\section*{Question: dissolution rate from the period of laser fringes}

I am following the development of a methacrylate resist made for exposure at 193~nm. The film lies on a flat substrate under liquid developer, and a monitoring laser beam meets it at oblique incidence. While the film dissolves, the reflected power rises and falls with a period $T$. My notes turn this period into a dissolution rate by
\begin{equation}
R=\frac{\lambda}{2T\sqrt{n^2-n_d^2\sin^2\theta}} ,
\label{eq:claim}
\end{equation}
where $\lambda$ is the vacuum wavelength of the monitoring laser, $n$ the index of the film, $n_d$ the index of the developer, and $\theta$ the angle of incidence in the developer, measured from the surface normal.

How is this derived? Three points puzzle me:
\begin{enumerate}
\item Why does the developer index stand under the root, when it is the film that changes its thickness?
\item The developer layer grows as the film shrinks. Why does its growing optical path add no fringes?
\item Some light bounces several times inside the film. Why does that not shorten the period?
\end{enumerate}

\section*{Answer}

One full fringe means that the round-trip phase inside the film has changed by $2\pi$. This takes a thickness loss of $\lambda/(2\sqrt{n^2-n_d^2\sin^2\theta})$, and division by $T$ gives your formula. The derivation below solves the boundary conditions for the whole reflected wave, so that all internal bounces are included from the start.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The substrate surface is the fixed plane $z=0$. The film fills $0<z<h(t)$, and the developer lies above it. The film surfaces are flat and parallel, and the beam is treated as a plane wave.
\item Film and developer are homogeneous, nonmagnetic and transparent at $\lambda$. Their indices $n$ and $n_d$ are real and constant in time, with $0\le\theta<\pi/2$ and $n>n_d\sin\theta$.
\item The substrate, including any layers beneath the resist, does not change. It reflects a wave that arrives from inside the film with the amplitude coefficient $r_s$, where $0<|r_s|<1$.
\item The laser light is monochromatic and either $s$ polarised (electric field perpendicular to the plane of incidence) or $p$ polarised (magnetic field perpendicular to it).
\item At each instant the optical field is that of a film at rest with the current thickness $h(t)$.
\item The detector receives the specular beam from the film and no other light. In particular, the reflection from the cell window does not reach it.
\item The dissolution rate is $R=-dh/dt>0$. It is constant at first; this premise is relaxed further below.
\end{enumerate}

Fields carry the time factor $e^{-i\omega t}$, and $k_0=2\pi/\lambda$ is the vacuum wave number. With this sign, $e^{-i\kappa z}$ with $\kappa>0$ travels downwards and $e^{i\kappa z}$ travels upwards.

\subsection*{Step 1: the vertical wave number in the film}

Let the plane of incidence be the $xz$ plane. The incident wave varies along the surface as $e^{ik_xx}$ with
\begin{equation}
k_x=k_0n_d\sin\theta .
\end{equation}
The boundary conditions must hold at every $x$, and the boundaries look the same at every $x$. Hence the fields in all layers share this factor. This is Snell's law: if $\theta_f$ is the angle in the film, then $n\sin\theta_f=n_d\sin\theta$.

In a medium of index $n$ the wave equation requires the squares of the two wave-vector components to add up to $k_0^2n^2$. The vertical component in the film is therefore
\begin{equation}
\kappa=\sqrt{k_0^2n^2-k_x^2}=k_0S,\qquad
S=\sqrt{n^2-n_d^2\sin^2\theta}.
\label{eq:S}
\end{equation}
The condition $n>n_d\sin\theta$ makes $\kappa$ real. In the developer the same argument gives $\kappa_d=k_0n_d\cos\theta$.

This settles your first point. The developer index enters because $n_d\sin\theta$ fixes the part of the wave vector that runs along the surface. The root is what remains for the vertical direction inside the film. At normal incidence $k_x=0$, and the developer index drops out.

\subsection*{Step 2: matching the fields at the dissolving surface}

Let $u$ be the electric field component $E_y$ for $s$ polarisation and the magnetic field component $H_y$ for $p$ polarisation. Without the common factor $e^{ik_xx}$, the field in the film is
\begin{equation}
u=A\left(e^{-i\kappa z}+r_se^{i\kappa z}\right),\qquad 0<z<h .
\end{equation}
The second term is the wave returned by the substrate. At $z=0$ the ratio of the upward to the downward wave is $r_s$, as premise 3 demands. The coefficient $r_s$ depends on $k_x$, the polarisation and the materials, all of which are fixed. It does not depend on $h$.

In the developer, let the incident wave have amplitude 1 at the film surface:
\begin{equation}
u=e^{-i\kappa_d(z-h)}+\rho\,e^{i\kappa_d(z-h)},\qquad z>h .
\end{equation}
The unknown $\rho$ is the reflection coefficient of the film on its substrate.

Maxwell's equations make the tangential electric and magnetic fields continuous. For $s$ polarisation the tangential magnetic field is proportional to $\partial u/\partial z$. For $p$ polarisation the tangential electric field is proportional to $\partial u/\partial z$ divided by the squared index. Both cases are covered by
\begin{equation}
(\eta,\eta_d)=(\kappa,\kappa_d)\ \text{for } s,\qquad
(\eta,\eta_d)=\left(\frac{\kappa}{n^2},\frac{\kappa_d}{n_d^2}\right)\ \text{for } p .
\end{equation}
The two continuity conditions at $z=h$ then read
\begin{align}
1+\rho&=A\left(e^{-i\kappa h}+r_se^{i\kappa h}\right),\\
\eta_d(1-\rho)&=\eta A\left(e^{-i\kappa h}-r_se^{i\kappa h}\right).
\end{align}

Divide the second equation by the first and cancel $e^{-i\kappa h}$. With the abbreviations
\begin{equation}
\delta=2\kappa h,\qquad s=r_se^{i\delta},\qquad
r=\frac{\eta_d-\eta}{\eta_d+\eta},
\end{equation}
and with $\eta/\eta_d=(1-r)/(1+r)$, which follows from the definition of $r$, this gives
\begin{equation}
\frac{1-\rho}{1+\rho}=\frac{(1-r)(1-s)}{(1+r)(1+s)} .
\end{equation}
An equation $(1-\rho)/(1+\rho)=a/b$ has the solution $\rho=(b-a)/(b+a)$. Here $b-a=2(r+s)$ and $b+a=2(1+rs)$, so
\begin{equation}
\rho=\frac{r+r_se^{i\delta}}{1+r\,r_se^{i\delta}} .
\label{eq:rho}
\end{equation}

Setting $r_s=0$ leaves $\rho=r$, so $r$ is the reflection coefficient of the developer--film surface alone. It is real, and $|r|<1$ because $\eta$ and $\eta_d$ are positive. The thickness appears in $\rho$ solely through the phase $\delta$.

The internal bounces become visible when the denominator is expanded as a geometric series, which converges because $|r\,r_s|<1$:
\begin{equation}
\rho=r+(1-r^2)\,r_se^{i\delta}\sum_{m=0}^{\infty}\left(-r\,r_se^{i\delta}\right)^m .
\label{eq:series}
\end{equation}
The first term is the reflection from the top surface. The term with index $m$ has made $m+1$ round trips in the film and carries the phase factor $e^{i(m+1)\delta}$.

\subsection*{Step 3: one maximum and one minimum per $2\pi$}

The detector signal is proportional to the reflectance $P=|\rho|^2$. Write $r_s=b\,e^{i\varphi}$ with $b=|r_s|$, and let $\psi=\delta+\varphi$. Taking the squared modulus of numerator and denominator in \eqref{eq:rho} gives
\begin{equation}
P=\frac{r^2+b^2+2rb\cos\psi}{1+r^2b^2+2rb\cos\psi} .
\end{equation}
The denominator exceeds the numerator by $1+r^2b^2-r^2-b^2=(1-r^2)(1-b^2)$. Hence
\begin{equation}
P=1-\frac{(1-r^2)(1-b^2)}{1+r^2b^2+2rb\cos\psi} .
\label{eq:P}
\end{equation}

The denominator is at least $(1-|r|b)^2$ and so is positive. The numerator is positive too, because $|r|<1$ and $b<1$. Thus $P$ rises strictly with $rb\cos\psi$. If $r\neq0$, it has exactly one maximum and one minimum whenever $\psi$ advances by $2\pi$.

This settles your third point. A wave with $m+1$ round trips does contribute a faster oscillation, but every such oscillation also repeats when $\delta$ changes by $2\pi$. Equation \eqref{eq:P} shows that their sum has no additional extrema. The bounces change the shape of the fringe and leave its period as it is.

The condition $r\neq0$ means $\eta\neq\eta_d$:
\begin{itemize}
\item For $s$ polarisation, $\eta=\eta_d$ would require $n^2-n_d^2\sin^2\theta=n_d^2\cos^2\theta$, that is $n=n_d$. Fringes therefore exist whenever the two indices differ.
\item For $p$ polarisation, squaring $S/n^2=\cos\theta/n_d$ and solving for the angle gives, for $n\neq n_d$, $\sin^2\theta=n^2/(n^2+n_d^2)$, or $\tan\theta=n/n_d$. At this Brewster angle the top surface reflects nothing, and $P=b^2$ stays constant.
\end{itemize}

\subsection*{Step 4: why the growing developer layer adds no fringes}

So far the phases were referred to the moving film surface. Now refer them to a fixed plane $z=H$ in the developer, above the film. The incident wave gains the phase $\kappa_d(H-h)$ on its way down, and the reflected wave gains the same phase on its way up. The reflection coefficient seen at the fixed plane is
\begin{equation}
\rho_H=\rho\,e^{2i\kappa_d(H-h)} ,\qquad |\rho_H|^2=|\rho|^2 .
\end{equation}
The developer path multiplies the whole reflected wave by one factor of modulus 1, and the power does not contain it.

The same fact can be read from the individual waves. Since $dh/dt=-R$, the phase of the wave reflected at the top surface grows at the rate $2\kappa_dR$. The phase of the wave that has made one round trip in the film changes at the rate $2(\kappa_d-\kappa)R$. Their difference changes at the rate $2\kappa R$ in magnitude, from which $\kappa_d$ has cancelled. This settles your second point. It also shows where premise 6 is used: light reflected by a fixed window would lack the common phase factor.

\subsection*{Step 5: from the period to the rate}

By \eqref{eq:S}, the round-trip phase is
\begin{equation}
\delta=2\kappa h=\frac{4\pi S}{\lambda}\,h .
\end{equation}
Between two successive maxima, or two successive minima, $\delta$ falls by $2\pi$. The thickness lost in that time is
\begin{equation}
\Delta h=\frac{\lambda}{4\pi S}\,2\pi=\frac{\lambda}{2S} .
\label{eq:dh}
\end{equation}
At constant rate this loss equals $RT$, so
\begin{equation}
\boxed{R=\frac{\Delta h}{T}=\frac{\lambda}{2T\sqrt{n^2-n_d^2\sin^2\theta}}}
\label{eq:result}
\end{equation}
which is the formula in your notes.

\subsection*{A check by ray geometry}

The phase $\delta$ can also be found from path lengths. A ray that enters the film travels the distance $2h/\cos\theta_f$ before it returns to the surface, displaced sideways by $2h\tan\theta_f$. Meanwhile the ray reflected at the top surface advances by $2h\tan\theta_f\sin\theta$ in the developer before both reach a common wavefront. The optical path difference is
\begin{equation}
\frac{2nh}{\cos\theta_f}-2n_dh\tan\theta_f\sin\theta
=\frac{2nh\,(1-\sin^2\theta_f)}{\cos\theta_f}
=2nh\cos\theta_f ,
\end{equation}
where $n_d\sin\theta=n\sin\theta_f$ was used. Since $n\cos\theta_f=\sqrt{n^2-n^2\sin^2\theta_f}=S$, the path difference is $2hS$. Multiplied by $k_0$, it gives $2\kappa h=\delta$, as before.

\subsection*{Three consequences for your measurement}

\textbf{A rate that varies.} Equation \eqref{eq:dh} does not use a constant rate. If $R$ changes while $h$ keeps falling, the interval $T$ between two successive maxima still satisfies
\begin{equation}
\int_t^{t+T}R(t')\,dt'=\frac{\lambda}{2S} .
\end{equation}
Division by $T$ shows that \eqref{eq:result} then gives the time average of the rate over that interval.

\textbf{The angle in air.} Suppose the beam enters from air, whose index is set to 1, through a flat window parallel to the film. The component $k_x$ is conserved at each of these parallel surfaces as well. If $\alpha$ is the angle of incidence in air, then $\sin\alpha=n_d\sin\theta$, and
\begin{equation}
R=\frac{\lambda}{2T\sqrt{n^2-\sin^2\alpha}} .
\end{equation}
In this arrangement neither the window index nor the developer index is needed.

\textbf{Two angles instead of a film index.} Let two runs with the same $R$ and $n$ give the periods $T_1$ and $T_2$ at the air angles $\alpha_1<\alpha_2$. Squaring the last equation and solving for the root gives, for each run,
\begin{equation}
n^2-\sin^2\alpha_j=\frac{\lambda^2}{4R^2T_j^2},\qquad j=1,2 .
\end{equation}
Subtracting the second from the first eliminates $n$:
\begin{equation}
R=\frac{\lambda}{2}\sqrt{\frac{1/T_1^2-1/T_2^2}{\sin^2\alpha_2-\sin^2\alpha_1}} .
\end{equation}
The larger angle has the longer period, so the expression under the root is positive.

\subsection*{How errors in the inputs carry over}

Taking the logarithm of \eqref{eq:result} and differentiating gives, to first order,
\begin{equation}
\frac{dR}{R}=\frac{d\lambda}{\lambda}-\frac{dT}{T}
-\frac{n\,dn}{S^2}
+\frac{n_d\sin^2\theta\,dn_d+n_d^2\sin\theta\cos\theta\,d\theta}{S^2} ,
\label{eq:err}
\end{equation}
with $d\theta$ in radians. A film index set too high makes the inferred rate too low, while an angle set too high makes it too high. Since $S<n$ at oblique incidence, the normal-incidence formula $\lambda/(2nT)$ would underestimate the rate.

\subsection*{Numerical illustration}

Take a model methacrylate film of initial thickness 400~nm, with an assumed index $n=1.52$ at the monitoring wavelength $\lambda=405$~nm. The developer has the assumed index $n_d=1.34$. The beam is $s$ polarised, the angle in the developer is $\theta=40^\circ$, and the reading for the fringe period is $T=6$~s. The exposure wavelength of the resist does not enter.

The root and the thickness loss per fringe are
\begin{equation}
S=\sqrt{n^2-n_d^2\sin^2\theta}=1.252,\qquad
\Delta h=\frac{\lambda}{2S}=161.7\ \text{nm} .
\end{equation}
The film is thicker than $2\Delta h$, so its dissolution spans at least two full periods. The rate is
\begin{equation}
R=\frac{\Delta h}{T}=26.9\ \text{nm/s} .
\end{equation}
If it stays constant, the film is gone after $h(0)/R=14.8$~s. With a flat parallel window, the angle to set in air is $\alpha=59.5^\circ$.

To locate the fringes, let the substrate be transparent with an assumed index of 4. Applying the formula for $r$ to each surface gives $r=-0.0991$ and $r_s=-0.514$. Their product is positive, so \eqref{eq:P} puts the maxima at $\delta=2\pi m$ and the minima halfway between them, at $h=(m+\tfrac12)\Delta h$. The reflectance swings between 0.192 and 0.341. Its two minima occur at 5.84~s and 11.8~s after the start, one period apart.

The maxima and minima fall at the same times whether all internal bounces are included or only the top-surface reflection and the wave with one round trip; the further bounces merely reduce the swing. The plot shows the reflectance against time for both cases, with $s$ polarisation, $\theta=40^\circ$, an initial thickness of 400 nm, the indices above and the constant rate $R=26.9$ nm/s. From 14.8 s on the film is gone, and both curves are continued with $h=0$.

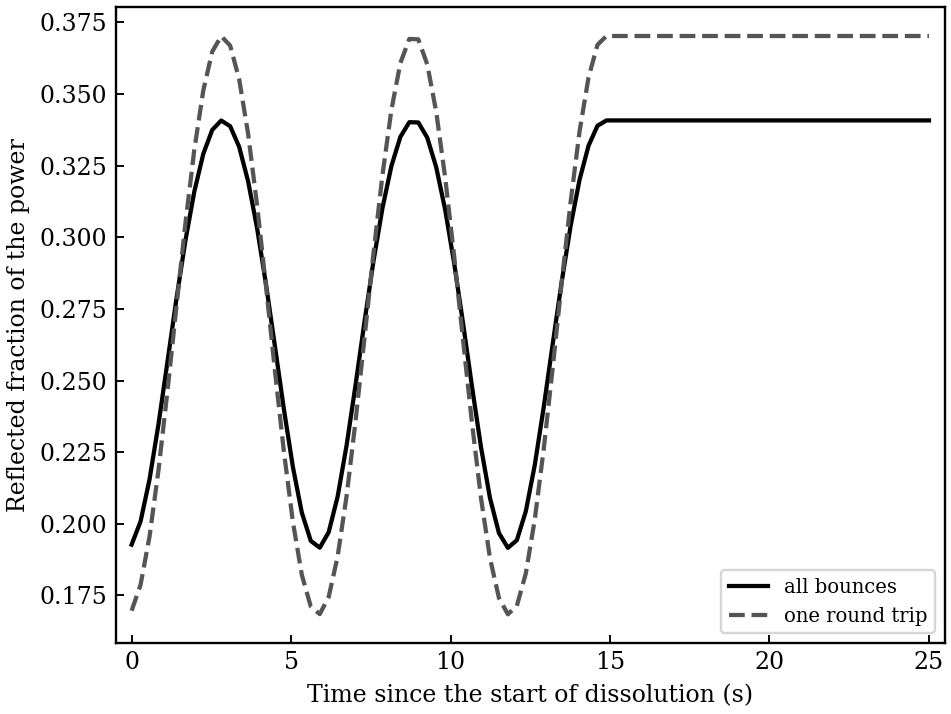

For an assumed error of 0.01 in the film index, \eqref{eq:err} gives a change of 0.97 percent in the inferred rate. Using the normal-incidence formula by mistake would give 22.2~nm/s instead of the model's dissolution rate of 26.9~nm/s.